# Response of a valley splitting to one added layer

A silicon well is modelled as a chain of $N$ atomic layers with one orbital per layer and hard walls. It has 40 layers. What happens to the splitting of its two lowest levels, in sign and in size, when

1. one layer is added,
2. 12 layers are added instead,
3. both hopping energies grow by 4 percent,
4. the nearest-layer hopping alone grows in magnitude by 4 percent, in the original well and in the well with one more layer?

The hoppings are assumed: $v=$ −0.6 eV between nearest layers and $u=$ 0.6 eV between next-nearest layers. All energies below are therefore results of the model.

## Model and sign convention

The amplitudes $\psi_j$, $j=1,\dots,N$, obey

$$E\psi_j=v(\psi_{j-1}+\psi_{j+1})+u(\psi_{j-2}+\psi_{j+2}),$$

with $\psi_{-1}=\psi_0=\psi_{N+1}=\psi_{N+2}=0$. These four zeros remove the hops that would leave the chain. The on-site energy is the zero of energy.

Take $u>0$ and $|v|<4u$, and define $\phi_0\in(0,\pi)$ by $\cos\phi_0=-v/(4u)$. A wave $e^{i\phi j}$ then has the energy

$$E(\phi)=2v\cos\phi+2u\cos2\phi=E_{\min}+4u(\cos\phi-\cos\phi_0)^2,$$

where $E_{\min}=-2u-4u\cos^2\phi_0$. The minima are the two valleys $\phi=\pm\phi_0$.

The splitting is given a sign:

$$\Delta=E_{\rm even}-E_{\rm odd}.$$

The two terms are the lowest energies among states that are even and odd under reflection about the centre of the well. The valley splitting is $|\Delta|$. A negative $\Delta$ means that the even state is the ground state.

## Quantisation

At an energy slightly above $E_{\min}$ the waves $\pm\phi_1$ and $\pm\phi_2$ share the same energy, with $\cos\phi_1+\cos\phi_2=2\cos\phi_0$. Write $\phi_1=s+d$, $\phi_2=s-d$ and $M=N+2$. Then

$$\cos s\,\cos d=\cos\phi_0,\qquad E=E_{\min}+4u\sin^2 s\,\sin^2 d .$$

Let $x=j-(N+1)/2$ be the position measured from the centre. An even state is a combination of $\cos\phi_1x$ and $\cos\phi_2x$. It must vanish at $x=(M-1)/2$ and at $x=(M+1)/2$, and reflection takes care of the other wall. A nonzero combination exists if

$$\cos\tfrac{\phi_1(M-1)}2\cos\tfrac{\phi_2(M+1)}2-\cos\tfrac{\phi_1(M+1)}2\cos\tfrac{\phi_2(M-1)}2=0 .$$

Product formulas turn the left side into $\sin(Ms)\sin d+\sin(Md)\sin s$. For odd states, sines replace cosines and the first term changes sign. With $P=+1$ for even and $P=-1$ for odd states,

$$\sin(Md)\,\sin s=-P\,\sin(Ms)\,\sin d. \tag{1}$$

The root $d=0$ makes the two waves coincide and is discarded.

## The splitting at large $M$

Divide (1) by $\sin s\sin d$. The right side stays bounded as $M$ grows, while for $d=y/M$ the left side behaves as $M\sin y/y$. Hence $y$ must approach a nonzero multiple of $\pi$, and the lowest level of each parity has $d=\pi/M+\varepsilon_P$ with small $\varepsilon_P$. To leading order $s=\phi_0$, $\sin(Md)=-M\varepsilon_P$ and $\sin d=\pi/M$, so that

$$\varepsilon_P=P\,\frac{\pi\sin(M\phi_0)}{M^2\sin\phi_0}.$$

For small $d$ the energy is $E_{\min}+4u\,d^2\sin^2\phi_0$ plus terms of order $d^4$. The two parities therefore differ by

$$\Delta=4u\sin^2\phi_0\,\frac{2\pi}{M}(\varepsilon_+-\varepsilon_-)
=\frac{16\pi^2u\,\sin\phi_0\,\sin\big((N+2)\phi_0\big)}{(N+2)^3}. \tag{2}$$

Its magnitude is the valley splitting to leading order in $1/N$.

Near a zero of the sine the next order is needed. From $\cos s=\cos\phi_0/\cos d$ follows $s=\phi_0-\tfrac12d^2\cot\phi_0+O(d^4)$. With $d=\pi/M$ the argument $M\phi_0$ becomes

$$\theta=M\phi_0-\frac{\pi^2\cot\phi_0}{2M}. \tag{3}$$

The other correction of the same relative order comes from $\varepsilon_P$ in $\sin d$ on the right of (1). It adds $\pi\sin^2\theta/(M^3\sin^2\phi_0)$ to $\varepsilon_P$ for both parities alike, so it cancels from $\Delta$ at this order. Thus

$$\Delta=\frac{16\pi^2u\,\sin\phi_0\,\sin\theta}{M^3}+O(M^{-5}). \tag{4}$$

## Prediction by reasoning

Equation (2) contains a smooth factor $M^{-3}$ and a sine whose argument advances by $\phi_0$ per layer. Here $\phi_0=$ 0.4196 $\pi$. In the original well $M=$ 42 and $M\phi_0=$ 17.62 $\pi$. This lies between $17\pi$ and $18\pi$, where the sine is negative, so the even state is the ground state.

**One layer more.** The argument moves to 18.04 $\pi$, just past the zero at $18\pi$. The splitting must fall sharply, and $\Delta$ must change sign: the ground state becomes odd. The cubic factor alone would leave a fraction 0.932 of the splitting, so the fall comes chiefly from the sine.

**12 layers more.** The argument advances by 5.035 $\pi$, close to $5\pi$. The sine nearly recovers its magnitude but changes sign. The splitting should therefore shrink roughly as the cubic factor, which is 0.471, and the ground state should again be odd.

**Both hoppings larger.** The ratio $v/u$ fixes $\phi_0$, so the argument stays where it is. The whole Hamiltonian is multiplied by one number, and the splitting rises by exactly 4 percent. The parity of the ground state is unchanged.

**Nearest-layer hopping alone larger.** Let $v\to(1+\eta)v$. Differentiating $\cos\phi_0=-v/(4u)$ gives, to first order,

$$\delta\phi_0=-\eta\cot\phi_0,\qquad \delta(M\phi_0)=-M\eta\cot\phi_0 .$$

The factor $M$ amplifies the shift. For $\eta=$ 4 percent it is −0.434 rad in the original well and −0.444 rad in the well with one more layer.

- In the original well the argument moves closer to $35\pi/2$, where the sine has its largest magnitude. The splitting rises. Since $\sin\phi_0$ falls slightly, (2) caps the increase at a factor $1/|\sin(M\phi_0)|=$ 1.08.
- In the well with one more layer the argument starts 0.130 rad above $18\pi$. The shift carries it through the zero and farther out on the other side. The splitting first falls to zero and then grows beyond its starting value, and the ground state turns from odd to even.

## Prediction by calculation

The table gives $\Delta$ in meV from the leading formula (2), from the corrected formula (4), and from the lowest eigenvalues of the full $N\times N$ matrix in the two parity sectors.

| Well | (2) | (4) | Matrix |
|---|---|---|---|
| 40 layers | −1.15 | −1.16 | −1.16 |
| 41 layers | 0.150 | 0.116 | 0.115 |
| 52 layers | 0.513 | 0.520 | 0.519 |
| 40 layers, larger $\lvert v\rvert$ | −1.23 | −1.23 | −1.23 |
| 41 layers, larger $\lvert v\rvert$ | −0.356 | −0.389 | −0.388 |

All signs agree with the reasoning. The sizes, taken from (4), are as follows.

1. One added layer multiplies the splitting by 0.0998.
2. Adding 12 layers multiplies it by 0.447. The wider well has a larger splitting than the well with one added layer, so the splitting is not a monotonic function of width.
3. Raising both hoppings takes the splitting of the original well from 1.16 meV to 1.21 meV.
4. Raising $|v|$ alone multiplies the splitting by 1.06 in the original well and by 3.36 in the well with one more layer.

The second row shows why (3) matters. The leading argument exceeds $18\pi$ by 0.130 rad, and the correction removes 0.0296 rad of it. The same correction changes the first row much less, because there the sine is close to an extremum.

## The point of zero splitting

The passage through zero in the last change can be located without an expansion. If $\sin(Md)=0$ and $\sin(Ms)=0$, condition (1) holds for both parities at once. With $d=\pi/M$ and $s=k\pi/M$ for an integer $k$, the constraint on $s$ and $d$ gives

$$-\frac{v}{4u}=\cos\frac{k\pi}{M}\,\cos\frac{\pi}{M}. \tag{5}$$

For the well of 41 layers and $k=18$ this requires $v=$ −0.6054 eV at unchanged $u$. An increase of $|v|$ by 0.903 percent therefore makes the two lowest levels degenerate.

The response to $|v|$ in this well thus depends on the size of the change. Up to the value set by (5) the splitting falls; at 4 percent it has already grown past its initial value, with the opposite parity in the ground state.

The wells of 40 and 41 layers are compared as $|v|$ alone grows from 0.6 eV, with $\Delta$ taken from (4) and $u=$ 0.6 eV held fixed. In the narrower well $\Delta$ stays negative and changes little. In the well with one more layer it starts positive, passes through zero at the increase set by (5), and then grows in magnitude with negative sign.

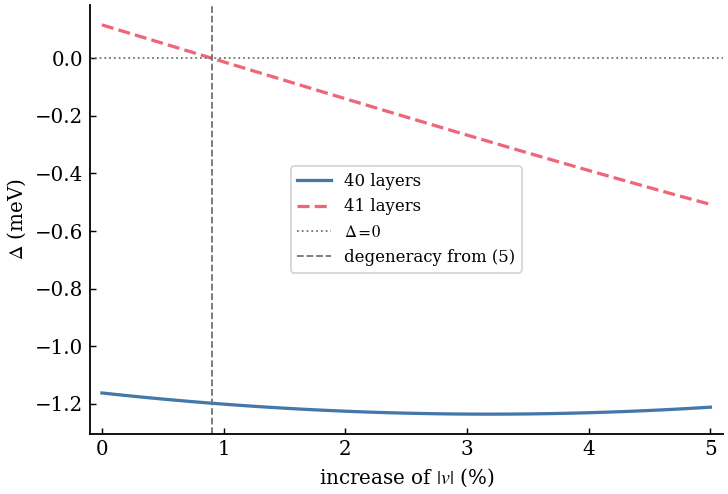

